When is silicon epitaxy from SiHCl₃ limited by transport, and how does the growth rate scale?

I want to grow a 100 µm silicon layer for a power device at 1100 °C and 100 kPa, from 1 percent SiHCl₃ in hydrogen. I have seen the growth rate written as two resistances in series, one for the gas and one for the surface, with the labels "reaction-limited" and "transport-limited" for the two ends. How far from the crossover must I be before either label applies? What are the first corrections to the two limits, and how do temperature, pressure and gas flow move me between them? I have no measured rate constants, so a model with numbers would do.

Answer

The regime is set by the Damköhler number Da = k_s/h, the ratio of the surface rate constant to the gas transfer coefficient. The regimes cross at Da = 1, where the growth rate is half of either limiting rate. I derive this first and then build a model for h, so that Da can be expressed through temperature, pressure and flow. The numbers rest on assumed parameters and belong to that model; they are not measured properties of SiHCl₃ or silicon.

1. Premises and the growth law

(a) The state is steady. The gas is ideal, at total pressure P and at the wafer temperature T throughout. Distances are measured from the growing surface.

(b) The precursor is a trace species: it does not react in the gas, and its consumption changes neither the flow nor the diffusivity. The supply holds its number density at C_g = xP/(k_B T) on the outer edge of the gas layer, where x is the mole fraction and k_B is Boltzmann's constant.

(c) The surface reaction is irreversible and first order. It consumes J = k_s C_s molecules per unit area and time, where C_s is the precursor density next to the surface.

(d) Each molecule consumed adds one atom to a film of atom density N, so the growth rate is G = J/N.

(e) The gas delivers a flux J = h(C_g − C_s), with h independent of k_s and of the densities. Section 4 derives this form for a model flow.

In a steady state the delivered and consumed fluxes are equal, h(C_g − C_s) = k_s C_s. The fraction of the supply density that remains at the surface is therefore

θ = C_s/C_g = h/(k_s + h) = 1/(1 + Da).   (1)

Inserting C_s = θC_g in G = k_s C_s/N gives the growth law

G = (C_g/N) k_s h/(k_s + h).   (2)

Its reciprocal is a sum of two terms:

1/G = 1/G_s + 1/G_t,   with G_s = C_g k_s/N and G_t = C_g h/N.   (3)

The resistances 1/k_s and 1/h add because the same flux passes through both steps while the density drops across them add up to C_g. The surface holds the share θ of the total resistance, and the gas holds the share 1 − θ.

2. What dimensional analysis fixes

Count atoms and molecules as pure numbers. Then C_g and N are inverse volumes, and G, k_s and h are velocities. By the Buckingham Π theorem, five quantities built from two dimensions, length and time, form three independent groups, which can be taken as G/h, C_g/N and Da.

Dimensions alone allow G/h to be any function of the other two groups. The premises narrow this down. The flux equations are linear and homogeneous in the densities, so J is proportional to C_g, and N enters through G = J/N and nowhere else. Hence

G = (C_g/N) h f(Da),

and the flux balance supplies f(Da) = Da/(1 + Da). Within these premises the mole fraction has no crossover: G is proportional to x at every Da, and changing x leaves the regime as it was.

3. Small and large Da

Write (2) as G = G_s/(1 + Da) or as G = G_t/(1 + 1/Da), and expand each as a geometric series:

G = G_s (1 − Da + Da² − …)   for Da < 1,   (4)

G = G_t (1 − 1/Da + 1/Da² − …)   for Da > 1.   (5)

In (4) the leading term has the full supply density at the surface, and the first correction is the depletion 1 − θ ≈ Da. In (5) the leading term has zero density at the surface, and the first correction is the residue θ ≈ 1/Da, which reduces the difference that drives transport.

The errors of the two limiting formulas follow from (3) without any expansion:

G_s/G − 1 = Da,   G_t/G − 1 = 1/Da.   (6)

Both limits overestimate the rate. The smaller of the two is at its worst at Da = 1, where G_s = G_t and G is half of either. As a convention I call growth reaction-limited for Da ≤ 1/10 and transport-limited for Da ≥ 10, so that the matching limit is too high by at most a tenth of G. The mixed range between them covers two decades of Da.

Differentiating (3), and using G/G_s = θ and G/G_t = 1 − θ, gives

d ln G = θ d ln G_s + (1 − θ) d ln G_t.   (7)

Thus the scaling exponent of G with respect to any parameter is the average of its two limiting exponents, weighted by the shares of the resistance.

4. The transfer coefficient and its own two limits

As the model flow, let the gas approach a laterally unbounded wafer with velocity −ay along the normal coordinate y and spread with radial velocity ar/2 at radius r. This prescribed flow conserves volume and slips along the surface; the constant a is its strain rate. The density is held at C_g on the plane y = H. With a uniform k_s and a diffusivity D, the density profile C(y) is the same at every radius and obeys

D C″ + a y C′ = 0.

One integration gives C′(y) = C′(0) exp(−ay²/(2D)). The flux into the surface is J = D C′(0), so a second integration gives

C_g − C_s = Jδ/D,   with δ = ∫ exp(−ay²/(2D)) dy from y = 0 to H.   (8)

This is premise (e) with h = D/δ, and k_s does not appear in it. The three parameters D, a and H form one dimensionless group, the Péclet number Pe = aH²/D. Doing the integral,

h = √(2aD/π) / erf(√(Pe/2)).   (9)

For small Pe, expand the integrand of (8) as 1 − ay²/(2D). Then δ = H(1 − Pe/6 + …) and

h = (D/H)(1 + Pe/6 + …).   (10)

This is diffusion across the whole gap, with a first correction from the flow.

For large Pe, extend the integral to infinity, which gives √(πD/(2a)), and subtract the tail beyond H. With y = H + s, the integrand of the tail is exp(−Pe/2) exp(−aHs/D) exp(−as²/(2D)). The middle factor confines s to about D/(aH), where the exponent of the last factor is of order 1/Pe. To leading order the tail is therefore (D/(aH)) exp(−Pe/2), and

h = h∞ [1 + √(2/(πPe)) exp(−Pe/2) + …],   with h∞ = √(2aD/π).   (11)

The two asymptotes D/H and h∞ cross at Pe = π/2. This crossover concerns how the gas carries the precursor, whereas Da = 1 concerns whether the gas or the surface holds more of the resistance.

5. Numbers for your setting

A subscript 0 marks values at T₀ = 1373 K, P₀ = 100 kPa and x = 1 percent. I assume these round parameters for the model:

atom density of the film, N = 5 × 10²² cm⁻³
surface rate constant, k_s0 = 20 cm/s
activation energy of k_s, E = 2 eV
diffusivity of the precursor, D₀ = 6 cm²/s
strain rate, a₀ = 10 s⁻¹
gap, H = 5 cm

They give Pe₀ = 41.7, for which the correction term in (11) is 1.1 × 10⁻¹⁰. From here on I take h = h∞ as a premise, except where the finite gap is named.

The transfer coefficient is h₀ = 6.18 cm/s, and δ = 0.971 cm. The supply density is C_g = 5.27 × 10¹⁶ cm⁻³, so the factor C_g/N that converts a gas-side velocity into a growth rate is 1.05 × 10⁻⁶. Equations (1) to (3) then give

Da₀ = 3.24,   θ₀ = 0.236
G_s = 12.7 µm/min
G_t = 3.91 µm/min
G₀ = 2.99 µm/min

The model sits in the mixed range, on the transport side of the crossover. The gas holds 76.4 percent of the resistance, and the transport formula alone overestimates the rate by 30.9 percent. Neither resistance contains the layer thickness d, so d grows linearly with time, and your 100 µm take 33.5 min.

6. From the reactor settings to Da

Let Q be the number of gas molecules per unit time that cross a fixed area A of the plane y = H. The speed there is aH, so Q = AaHP/(k_B T). I assume an Arrhenius law for k_s, independent of pressure, and the hard-sphere scaling of kinetic theory for D:

k_s = k_s0 exp[−(E/k_B)(1/T − 1/T₀)],   D ∝ T^(3/2)/P,   a ∝ QT/P.   (12)

Then h = √(2aD/π) ∝ Q^(1/2) T^(5/4)/P. Combining this with C_g ∝ xP/T gives

G_s ∝ x P T^(−1) exp(−E/(k_B T)),
G_t ∝ x Q^(1/2) T^(1/4),
Da ∝ P Q^(−1/2) T^(−5/4) exp(−E/(k_B T)).   (13)

In the next three sections one of P, Q and T varies, while the other two and x stay fixed unless stated otherwise.

7. Pressure

G_t does not depend on P, because the rise of C_g cancels the fall of h. Da is proportional to P, so Da = P/P_c with P_c = P₀/Da₀ = 30.9 kPa. The growth law becomes

G = G_t P/(P + P_c).   (14)

Its two limits are

G = G_t (P/P_c)(1 − P/P_c + …)   for P ≪ P_c,

G = G_t (1 − P_c/P + …)   for P ≫ P_c.

Low pressure is the reaction-limited side. By (7) the local exponent ∂ ln G/∂ ln P equals θ, which is 0.236 at your setting. No increase of pressure can multiply G₀ by more than 1 + 1/Da₀ = 1.31.

If you hold the partial pressure xP fixed instead of x, then G_s is the constant, and G = G_s P_c/(P + P_c). The exponent is now θ − 1 = −0.764: adding carrier gas at fixed Q lowers h and slows the growth. The crossover pressure is the same in both cases, since Da does not contain x.

8. Flow

G_s does not depend on Q, and Da = √(Q_c/Q) with Q_c = Da₀² Q₀ = 10.5 Q₀. Therefore

G = G_s/(1 + √(Q_c/Q)),   (15)

with the limits

G = G_s √(Q/Q_c) (1 − √(Q/Q_c) + …)   for Q ≪ Q_c,

G = G_s (1 − √(Q_c/Q) + …)   for Q ≫ Q_c.

High flow is the reaction-limited side. The local exponent is (1 − θ)/2, which is 0.382 at your setting. Because of the square root, the two decades of Da in the mixed range take up four decades of flow.

No increase of flow can multiply G₀ by more than 1 + Da₀ = 4.24. To double it you need 1 + Da = (1 + Da₀)/2, which has a positive solution if Da₀ > 1. The flow required is Q/Q₀ = [2Da₀/(Da₀ − 1)]² = 8.38.

With a finite gap, the square-root law ends on the low side at the crossover of section 4. Since Pe is proportional to Q, that happens at Q/Q₀ = π/(2Pe₀) = 0.0377. Below this flow h tends to D/H by (10). With C_g still held at y = H, the rate then tends to (C_g/N)/(1/k_s + H/D) = 0.717 µm/min.

9. Temperature

Write ε = E/(k_B T), so that ε₀ = 16.9. From (13), ∂ ln Da/∂ ln T = ε − 5/4. I restrict T to the range ε > 5/4, in which Da rises with temperature and the hot side is the transport side. Relative to your setting,

ln Da = ln Da₀ − ε₀(T₀/T − 1) + (5/4) ln(T₀/T).   (16)

The crossover temperature T_c is the root of ln Da = 0. Replacing ln(T₀/T) by its first-order form T₀/T − 1 gives

T_c ≈ T₀/[1 + (ln Da₀)/(ε₀ − 5/4)] = 1277.3 K,

while the numerical root of (16) is 1277.6 K, or 1004 °C. Pressure and flow enter this expression through ln Da₀, so they move T_c logarithmically.

Across the mixed range ln Da changes by 2 ln 10. Dividing by the slope at T_c, where ε takes the value ε_c, estimates the width of that range as

ΔT ≈ (2 ln 10) T_c/(ε_c − 5/4) = 348 K.

The roots of (16) for Da = 1/10 and Da = 10 lie 355 K apart.

How far from the crossover must the temperature be before one limit describes the rate? The plot shows G and its limits G_s and G_t against temperature, with P = 100 kPa, x = 1 percent and Q = Q₀ held fixed. The limits cross at 1004 °C, where G is half of either, and the matching limit comes within a tenth of G only below 852 °C or above 1207 °C, so neither applies at your 1100 °C.

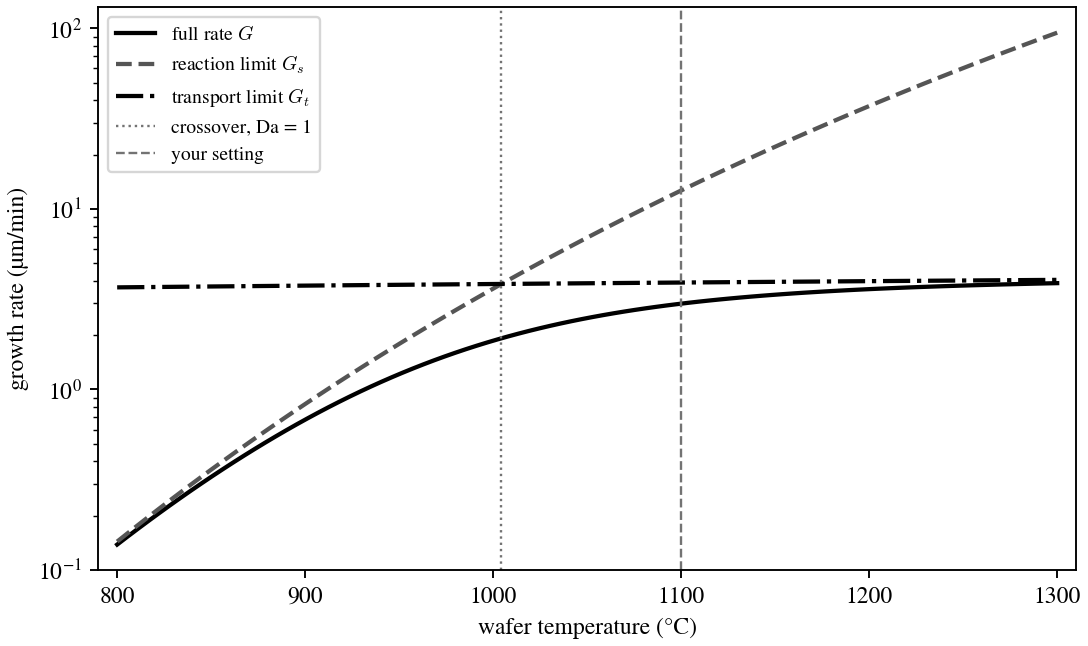

The temperature exponents of G_s and G_t are ε − 1 and 1/4. Equation (7) combines them into

n_T = ∂ ln G/∂ ln T = θ(ε − 1) + (1 − θ)/4 = 1/4 + θ(ε − 5/4).   (17)

Define the apparent activation energy E_app as minus the slope of ln G against 1/(k_B T). Then E_app = k_B T n_T, and expanding θ in (17) gives

E_app = E − k_B T − Da (E − 5k_B T/4) + …   for Da ≪ 1,

E_app = E/2 − 3k_B T/8   at Da = 1,

E_app = k_B T/4 + (E − 5k_B T/4)/Da + …   for Da ≫ 1.

At your setting n_T = 3.94 and E_app = 0.467 eV, against the assumed E = 2 eV and the transport limit k_B T₀/4 = 0.0296 eV.

The slope has a crossover of its own. The surface term θ(ε − 1) and the transport term (1 − θ)/4 in (17) are equal when (1 − θ)/θ = 4(ε − 1), that is, at

Da = 4(ε − 1),

which is 63.6 at T₀. This lies above Da = 10, so at T₀ the model can be transport-limited in its rate while the surface still dominates its response to temperature. At Da₀ the surface holds 23.6 percent of the resistance but supplies 95.2 percent of n_T.

10. The crossovers side by side

Each entry below is the value that one setting must take, with the others left at yours, to reach the stated Da. The temperatures are roots of (16), and the other entries follow from P = P₀ Da/Da₀ and Q/Q₀ = (Da₀/Da)².

Da = 1/10:   T = 852 °C,   or P = 3.09 kPa,   or Q/Q₀ = 1050

Da = 1:   T = 1004 °C,   or P = 30.9 kPa,   or Q/Q₀ = 10.5

Da = 10:   T = 1207 °C,   or P = 309 kPa,   or Q/Q₀ = 0.105

At the smallest of these flows Pe = 4.36, and the finite-gap formula (9) gives an h that exceeds h∞ by 3.8 percent.

11. Consequences for a thick layer

At a fixed growth time, small uniform changes Δx, ΔP, ΔQ and ΔT of the settings change the thickness, to first order, by

Δd/d = Δx/x + θ ΔP/P + ((1 − θ)/2) ΔQ/Q + n_T ΔT/T.   (18)

Take a tolerance of 1 percent, which is 1.0 µm of your layer. In the model it is used up by any one of the following: a relative change of 1 percent in x, of 4.2 percent in P or of 2.6 percent in Q, or a temperature error of 3.5 K.

Here are four ways to shorten the run. Each line gives Da, the rate, the time for 100 µm and the thickness change per kelvin, n_T/T.

Your setting:   Da = 3.24,   2.99 µm/min,   33.5 min,   0.287 percent per K

x doubled:   Da = 3.24,   5.98 µm/min,   16.7 min,   0.287 percent per K

Q quadrupled:   Da = 1.62,   4.84 µm/min,   20.7 min,   0.454 percent per K

P doubled:   Da = 6.47,   3.39 µm/min,   29.5 min,   0.171 percent per K

T raised by 50 K:   Da = 5.60,   3.35 µm/min,   29.9 min,   0.178 percent per K

The pattern follows from (17) with θ = G/G_s. More flow raises G at fixed G_s, so the gain in rate comes with a proportional rise of n_T − 1/4. Higher pressure or temperature lowers θ and with it the sensitivity to temperature, but the rate stays below G_t, which is independent of P and grows as T^(1/4). A larger mole fraction raises G and G_s together and leaves the sensitivity unchanged.

12. Finding Da without knowing the rate constants

Grow two layers at the same x, P and T, one at flow Q and one at 4Q. Under the premise h = h∞ the second run has twice the h and half the Da of the first. The ratio of the two rates is

ρ = G(4Q)/G(Q) = (1 + Da)/(1 + Da/2),

where Da refers to the first run. Solving for it,

Da = 2(ρ − 1)/(2 − ρ).   (19)

The ratio tends to 1 in the reaction limit, equals 4/3 at the crossover and tends to 2 in the transport limit; for the model at your setting it is 1.62. With Da from (19) and the rate G of the first run, (6) gives both limiting rates, G_s = G(1 + Da) and G_t = G(1 + 1/Da). The two coefficients then follow from (3) as k_s = N G_s/C_g and h = N G_t/C_g.